# Response of a perforated graphene sheet to field, etching and gating

## Model and question

Graphene with etched holes is represented by an assumed model: a degenerate electron gas of density $n$ with isotropic dispersion and fourfold degeneracy, so that $k_F=\sqrt{\pi n}$. The electrons move classically with speed $v$ and cyclotron mass $m=\hbar k_F/v$. The holes are hard discs of radius $a$ that reflect specularly. Their centres are placed independently with density $N$, and there is no other scattering.

A perpendicular field $B$ bends the paths into circles of radius $R_c=\hbar k_F/(eB)$, with frequency $\omega=v/R_c$ and period $T=2\pi/\omega$. A disc has cross-section $2a$, which gives the mean free path $l=1/(2Na)$ and the collision rate $\nu=v/l$. The resistivity is calculated in linear response and in the dilute limit, $Na^2\to0$ at fixed

$$x=\frac{2\pi R_c}{l}\propto\frac{Na\sqrt n}{B}.$$

**Question.** A sheet with the assumed parameters $n$ = 2 × 10¹² cm$^{-2}$, $N$ = 10⁸ cm$^{-2}$ and $a$ = 25 nm is held at $B$ = 0.05 T. In which direction, and by what factor, does $\rho_{xx}$ change in each of the following cases?

1. The field is doubled.
2. The density of discs is doubled.
3. Their radius is doubled.
4. A gate quadruples $n$.
5. The radius is doubled and the density of discs is halved.

What happens to $\sigma_{xx}$ if the field is raised eightfold?

## Circling and wandering electrons

A circle with $R_c>a$ is free of collisions if no disc centre lies in the annulus between the radii $R_c-a$ and $R_c+a$. The annulus has area $4\pi R_ca$, so Poisson statistics gives the fraction of electrons that circle forever:

$$P=\exp(-4\pi NR_ca)=\exp(-x).$$

The remaining fraction $1-P$ wanders. In the dilute limit a wandering electron meets new discs at the rate $\nu$, with uniformly distributed impact parameter, and does not return to a disc once it has struck another. With probability $P$, however, it completes a loop and strikes the same disc again. Reflection conserves the impact parameter $b=a\cos(\theta/2)$, so the deflection $\theta$ is repeated. The distribution of $\theta$ on $(0,2\pi)$ is $\frac14\sin(\theta/2)$, and after $k$ collisions with one disc

$$\langle \mathrm e^{ik\theta}\rangle=-\frac{1}{4k^2-1}.$$

Write the direction of motion as a complex number $u$ of unit modulus, and orient the field so that $u\propto \mathrm e^{i\omega t}$ between collisions. The Kubo formula for a degenerate classical gas reads

$$\sigma_{xx}+i\sigma_{yx}=\frac{ne^2}{m}K,\qquad K=\lim_{\epsilon\to0^+}\int_0^\infty \mathrm e^{-\epsilon t}\langle u(t)\,\bar u(0)\rangle\,dt .$$

Circling electrons have $K=i/\omega$. They carry Hall current and contribute nothing to $\sigma_{xx}$.

For wandering electrons put $p=\nu-i\omega$, so that $\mathrm e^{-pT}=P$. An electron that reaches a new disc with direction $u_0$ has direction $u_0\mathrm e^{ik\theta}\mathrm e^{i\omega t}$ during its $k$th loop, and avoids further discs with probability $\mathrm e^{-\nu t}$. The mean time integral of $u$ up to the next new disc is therefore $u_0\chi/p$, where

$$\chi=(1-P)\sum_{k=1}^\infty P^{k-1}\langle \mathrm e^{ik\theta}\rangle .$$

The mean direction on arrival there is $\nu u_0\chi/p$. Summing the geometric series over all later discs gives the integral $u_0\chi/(p-\nu\chi)$.

At $t=0$ the electron has $u=1$ and is a time $s$ past its last collision, with weight proportional to $\mathrm e^{-\nu s}$ on $0<s<T$. Its integral up to the first new disc is $[1-(1-\chi)\mathrm e^{-p(T-s)}]/p$. The second term averages to zero because $\int_0^T\mathrm e^{-i\omega s}ds=0$. This leaves $1/p$, and a mean arrival direction $\nu/p$. Hence the wandering electrons have

$$K=\frac1p\left(1+\frac{\nu\chi}{p-\nu\chi}\right)=\frac{1}{\nu G-i\omega},$$

$$G=1-\chi=1+\frac{1-P}{2P}\left[1-(1-P)\frac{\operatorname{artanh}\sqrt P}{\sqrt P}\right].$$

As $P$ grows from 0 to 1, the weight in $\chi$ moves to larger $k$, and $G$ falls from $4/3$ to 1.

Adding the two groups with weights $P$ and $1-P$ and inverting the conductivity tensor gives

$$\frac{\rho_{xx}}{\rho_0}=\frac{3G}{4}\,\frac{1-P}{1+(PxG/2\pi)^2},\qquad \rho_0=\frac{4\hbar k_F}{3ne^2l}, \tag{1}$$

where $\rho_0$ is the zero-field resistivity. The factor $3G/4$ lies between $3/4$ and 1. Since $x\mathrm e^{-x}$ peaks at $x=1$, the denominator exceeds 1 by at most 0.0061. The magnetoresistance is thus negative, and setting these two factors to 1 gives the estimate

$$\rho_{xx}\approx\rho_0(1-P),\qquad \rho_0\propto\frac{Na}{\sqrt n}. \tag{2}$$

## The field that stops diffusion

At finite $Na^2$, repeated collisions with one disc trace a rosette around it. To pass from one disc to another, the electron needs a circle that touches both, so their centres must be at most $2(R_c+a)$ apart. The orbit centre of a wandering electron is therefore confined to one cluster of overlapping auxiliary discs of radius $R_c+a$, drawn about the disc centres, and the electron stays within $R_c$ of this cluster.

Randomly placed discs percolate when $\pi N(R_c+a)^2$ exceeds a threshold $\eta_c$, taken here as the given constant 1.128. Below threshold the distribution of cluster sizes decays exponentially. The mean square displacement is then bounded, and the Einstein relation gives $\sigma_{xx}=0$. A sufficient condition for this is that $N(R_c+a)^2$ be less than 0.36. For $\pi Na^2<\eta_c$ it reads

$$B>B_p=\frac{\hbar k_F/e}{\sqrt{\eta_c/(\pi N)}-a}. \tag{3}$$

Equation (1) does not contain this threshold, because $NR_c^2\to\infty$ in the dilute limit at fixed $x$.

## Prediction by reasoning

By Eq. (2), a change acts through the scale $\rho_0$ and through the wandering fraction $1-P$.

1. **Doubled field.** The orbits shrink, $P$ becomes $\sqrt P$, and $\rho_0$ is unchanged. The resistivity falls by the factor $1/(1+\sqrt P)$, which lies between $1/2$ and 1.
2. **Doubled disc density.** The scale $\rho_0$ doubles, and $P$ becomes $P^2$ because the new discs block free circles. Both effects raise the resistivity, by the combined factor $2(1+P)$, between 2 and 4. The auxiliary discs overlap more, so $B_p$ rises, by $\sqrt2$ for $Na^2\to0$.
3. **Doubled radius.** The resistivity depends on the discs through the product $Na$, so it responds as in case 2. The rise of $B_p$ vanishes for $Na^2\to0$.
4. **Quadrupled electron density.** The scale $\rho_0$ halves, but $R_c$ doubles and $P$ becomes $P^2$. The effects compete, and the net factor $(1+P)/2$ is a decrease. The field $B_p$ doubles with $k_F$.
5. **Fewer, larger discs.** Both $l$ and $x$ are unchanged, and so is the resistivity. The field $B_p$ falls, by $1/\sqrt2$ for $Na^2\to0$.

An eightfold field divides $NR_c^2$ by 64, from 10.9 to 0.17. This is below the percolation threshold and suggests that $\sigma_{xx}$ vanishes.

## Calculation

The model sheet starts with $l$ = 20 μm, $R_c$ = 3.30 μm and $Na^2$ = 6.25 × 10⁻⁴. These give $x$ = 1.04, $P$ = 0.355 and $G$ = 1.23. Equation (1) reduces $\rho_0$ = 3.43 Ω to $\rho_{xx}$ = 2.04 Ω, and Eq. (3) gives $B_p$ = 0.287 T. The table lists new values divided by starting values. In all five cases the field stays below $B_p$.

| Change | $\rho_{xx}$, Eq. (2) | $\rho_{xx}$, Eq. (1) | $B_p$, Eq. (3) |
|---|---|---|---|
| $B\to2B$ | 0.627 | 0.589 | 1 |
| $N\to2N$ | 2.71 | 2.86 | 1.44 |
| $a\to2a$ | 2.71 | 2.86 | 1.05 |
| $n\to4n$ | 0.677 | 0.715 | 2 |
| $a\to2a$, $N\to N/2$ | 1 | 1 | 0.720 |

The reasoning gives every sign correctly and every factor to within a tenth of its value. The direction of the differences follows from $G$. In case 1 repeated collisions become more frequent, $G$ drops to 1.16, and the ratio lies below the estimate. In cases 2 to 4 they become rarer, $G$ rises to 1.30, and the ratio lies above it.

At the eightfold field, 0.400 T, the quantity $N(R_c+a)^2$ equals 0.191. This is below threshold, so $\sigma_{xx}=0$. Doubling $N$ at this field raises it to 0.383, above threshold: adding obstacles reconnects the network on which diffusion depends.

The responses also depend on the starting point. For $x\to\infty$, Eq. (1) tends to $\rho_0\propto Na/\sqrt n$. For $x\to0$, taken after the dilute limit,

$$\rho_{xx}\simeq\frac34\rho_0x=\frac{8\pi^2\hbar^2N^2a^2}{e^3B}.$$

In this limit doubling the field halves the resistivity, and doubling $N$ or $a$ quadruples it. The gate has no effect, because the growth of the wandering fraction cancels the fall of $\rho_0$.

The resistivity $\rho_{xx}$ from Eq. (1) is plotted against fields below $B_p$ for the starting sheet ($n$ = 2 × 10¹² cm$^{-2}$, $N$ = 10⁸ cm$^{-2}$, $a$ = 25 nm), for doubled $N$ or $a$, and for quadrupled $n$, with the estimate of Eq. (2) lying above the starting curve. At weak field the three curves level off at their values of $\rho_0$, which are 3.43 Ω, 6.87 Ω and 1.72 Ω respectively. As the field grows all of them fall, and the gated curve approaches that of the starting sheet, while the sheet with more or larger discs stays well above both.

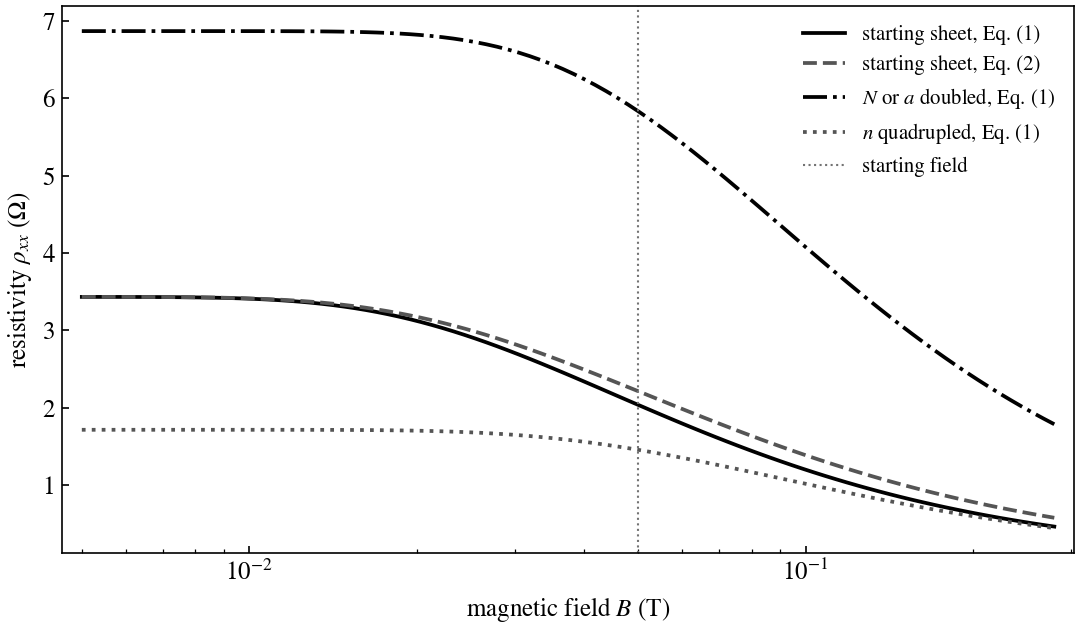

